\section*{Problem}

I want the rate constants and catalytic Tafel lines of a model cobaloxime that reduces protons from three model anilinium acids HA$^+$. The conditions are $T=298.15$ K, scan rate $v=0.1$ V\,s$^{-1}$ and acid concentration $C_A=10$ mol\,m$^{-3}$, with the acid in excess over the catalyst.

I assume a catalyst potential $E^0_{cat}=-0.95$ V, a proton/hydrogen standard potential $E^0_{H}=-0.05$ V on the same reference scale, and the p$K_a$ values below. The made-up readings are $y=i/i_p^0$, where $i_p^0$ is the reversible one-electron peak current without acid. Reduction currents count as positive.

\begin{center}
\begin{tabular}{cccc}
Acid & p$K_a$ & $y$ at $-0.81$ V & $y$ at $-0.83$ V\\
1 & 7 & 0.958 & 2.039\\
2 & 9 & 0.432 & 0.9287\\
3 & 11 & 0.1939 & 0.4188
\end{tabular}
\end{center}

Find $k_{obs}$, the maximum turnover frequency, the Tafel intercept, and the turnover frequency at an overpotential of 0.3 V.

\section*{Solution}

\textbf{Ideal current.} I take a planar electrode, Nernstian electron transfer P $+\,e^-\rightleftharpoons$ Q$^-$, and equal diffusion coefficients $D$ for P and Q$^-$. The rate-determining step is Q$^-$ + HA$^+\rightarrow$ QH + A, with rate constant $k$. Fast steps follow: QH + Q$^-\rightarrow$ QH$^-$ + P, then QH$^-$ + HA$^+\rightarrow$ P + H$_2$ + A. Each slow step therefore removes two Q$^-$, so $k_{obs}=2kC_A$. In the steady state
\begin{equation}
D\,\frac{d^2[Q]}{dx^2}=k_{obs}[Q],\qquad [Q]=[Q]_0\,e^{-x/\mu},\qquad \mu=\sqrt{D/k_{obs}} .
\end{equation}
The sum [P]+[Q] stays at the total concentration $C_P$, so the Nernst equation gives
\begin{equation}
\frac{[Q]_0}{C_P}=\theta=\frac{1}{1+\exp[F(E-E^0_{cat})/RT]} .
\end{equation}
The current on area $S$ is $i=FSD[Q]_0/\mu=FSC_P\sqrt{Dk_{obs}}\,\theta$. With $f=Fv/RT$, the Randles--\v{S}ev\v{c}\'ik equation reads $i_p^0=0.4463\,FSC_P\sqrt{Df}$. Dividing,
\begin{equation}
y=2.24\,\sqrt{\frac{RT\,k_{obs}}{Fv}}\;\theta .
\end{equation}

\textbf{Acid depletion.} At the foot $\theta\ll1$, so the leading current grows as $e^{ft}$. One HA$^+$ is consumed per electron, in a layer that I take as thin compared with the acid's diffusion layer. For a scan begun far positive of the wave, semi-infinite diffusion with coefficient $D_A$ gives the surface concentration
\begin{equation}
C_A(0)=C_A-\frac{i}{FS\sqrt{\pi D_A}}\int_0^\infty\frac{e^{-f\tau}}{\sqrt{\tau}}\,d\tau
=C_A-\frac{i}{FS\sqrt{D_Af}} .
\end{equation}
To first order, depletion thus multiplies $k_{obs}$ by $1-by$, with $b$ constant for each acid:
\begin{equation}
\left(\frac{y}{\theta}\right)^2=\frac{(2.24)^2k_{obs}}{f}\,(1-by) .
\end{equation}
The intercept at $y\to0$ is free of depletion. Any other side effect with a relative correction linear in $y$ leaves the same intercept.

\textbf{Rate constants.} Here $f=3.89$ s$^{-1}$, and $\theta$ is 0.00428 at the first potential and 0.00928 at the second. With $G=(y/\theta)^2$, the line through readings $a$ and $b$ has the intercept
\begin{equation}
G_0=\frac{G_ay_b-G_by_a}{y_b-y_a},\qquad k_{obs}=(0.4463)^2fG_0 .
\end{equation}
For acid 1, $G_0=5.16 \times 10^{4}$ and $k_{obs}=40.0$ ms$^{-1}$. The smallest $k_{obs}/f$ of the three is 411, consistent with the steady-state premise $k_{obs}\gg f$.

\textbf{Turnover frequency.} I count H$_2$ molecules per catalyst molecule, oxidised or reduced, in the layer of thickness $\mu$. The H$_2$ production per area is $\int_0^\infty kC_A[Q]\,dx=kC_A[Q]_0\mu$, and the layer holds $C_P\mu$ catalyst per area. Hence TOF $=kC_A\theta$ and TOF$_{max}=k_{obs}/2$.

The overpotential is $\eta=E^0_{AB}-E$. For equal activities of HA$^+$ and A and standard-pressure H$_2$,
\begin{equation}
E^0_{AB}=E^0_H-\frac{RT\ln10}{F}\,\mathrm{p}K_a ,
\end{equation}
\begin{equation}
\mathrm{TOF}=\frac{\mathrm{TOF}_{max}}{1+\exp[F(E^0_{AB}-E^0_{cat}-\eta)/RT]} .
\end{equation}
Where the exponential is much larger than 1, $\log_{10}$TOF is linear in $\eta$. Extrapolating this line to $\eta=0$ defines TOF$_0$:
\begin{equation}
\log_{10}\mathrm{TOF}_0=\log_{10}\mathrm{TOF}_{max}-\frac{F(E^0_{AB}-E^0_{cat})}{RT\ln10} .
\end{equation}
The logarithms below take TOF in s$^{-1}$.

\begin{center}
\begin{tabular}{lccc}
 & Acid 1 & Acid 2 & Acid 3\\
$k_{obs}$ / ms$^{-1}$ & 40.0 & 8.00 & 1.60\\
TOF$_{max}$ / ms$^{-1}$ & 20.0 & 4.00 & 0.799\\
$k$ / m$^3$\,mol$^{-1}$\,s$^{-1}$ & 2000 & 400 & 79.9\\
$E^0_{AB}$ / V & $-0.464$ & $-0.582$ & $-0.701$\\
$\log_{10}$TOF$_0$ & $-3.91$ & $-2.61$ & $-1.31$\\
TOF at 0.3 V / s$^{-1}$ & 14.4 & 269 & 702
\end{tabular}
\end{center}

From acid 1 to acid 3, $\log_{10}$TOF$_{max}$ falls by 1.40, while the shift of $E^0_{AB}$ adds 4.00 to $\log_{10}$TOF$_0$. In this model the weakest acid therefore has the lowest TOF$_{max}$ but the highest TOF at $\eta=0.3$ V.

The plot below shows the TOF against overpotential for the three acids at $T=298.15$ K and $C_A=10$ mol\,m$^{-3}$, with equal activities of HA$^+$ and A and standard-pressure H$_2$; the vertical line marks $\eta=0.3$ V. On the straight Tafel sections at low overpotential the weakest acid gives the highest TOF. The curves then cross, and on the plateaus at TOF$_{max}$ the order is reversed.

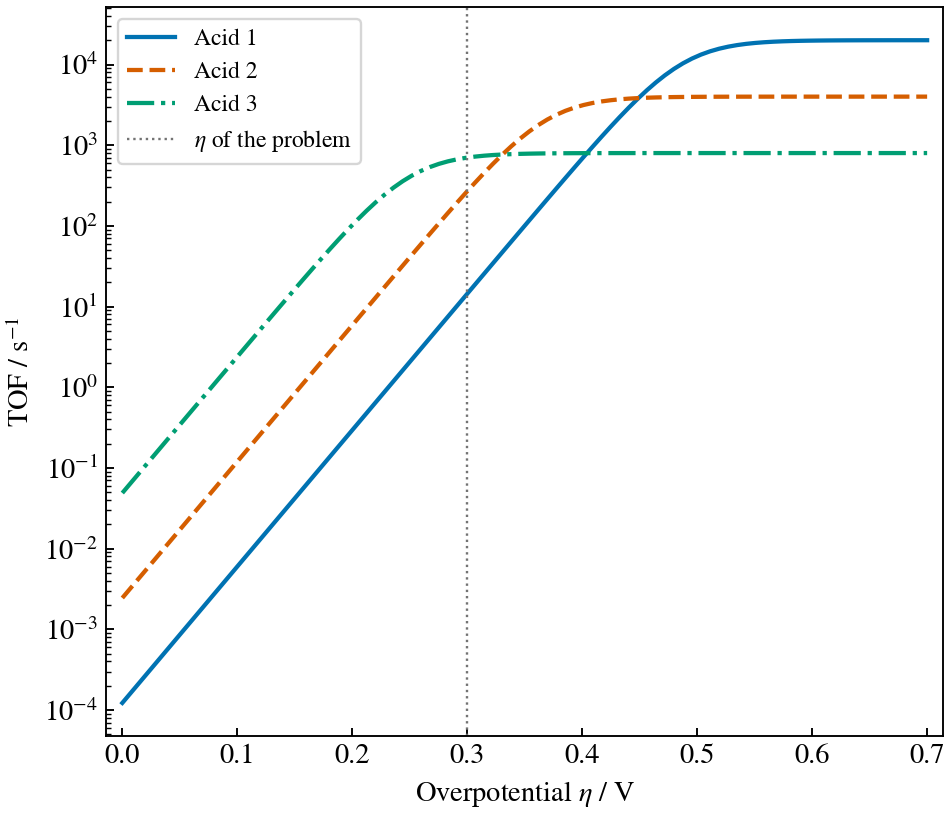

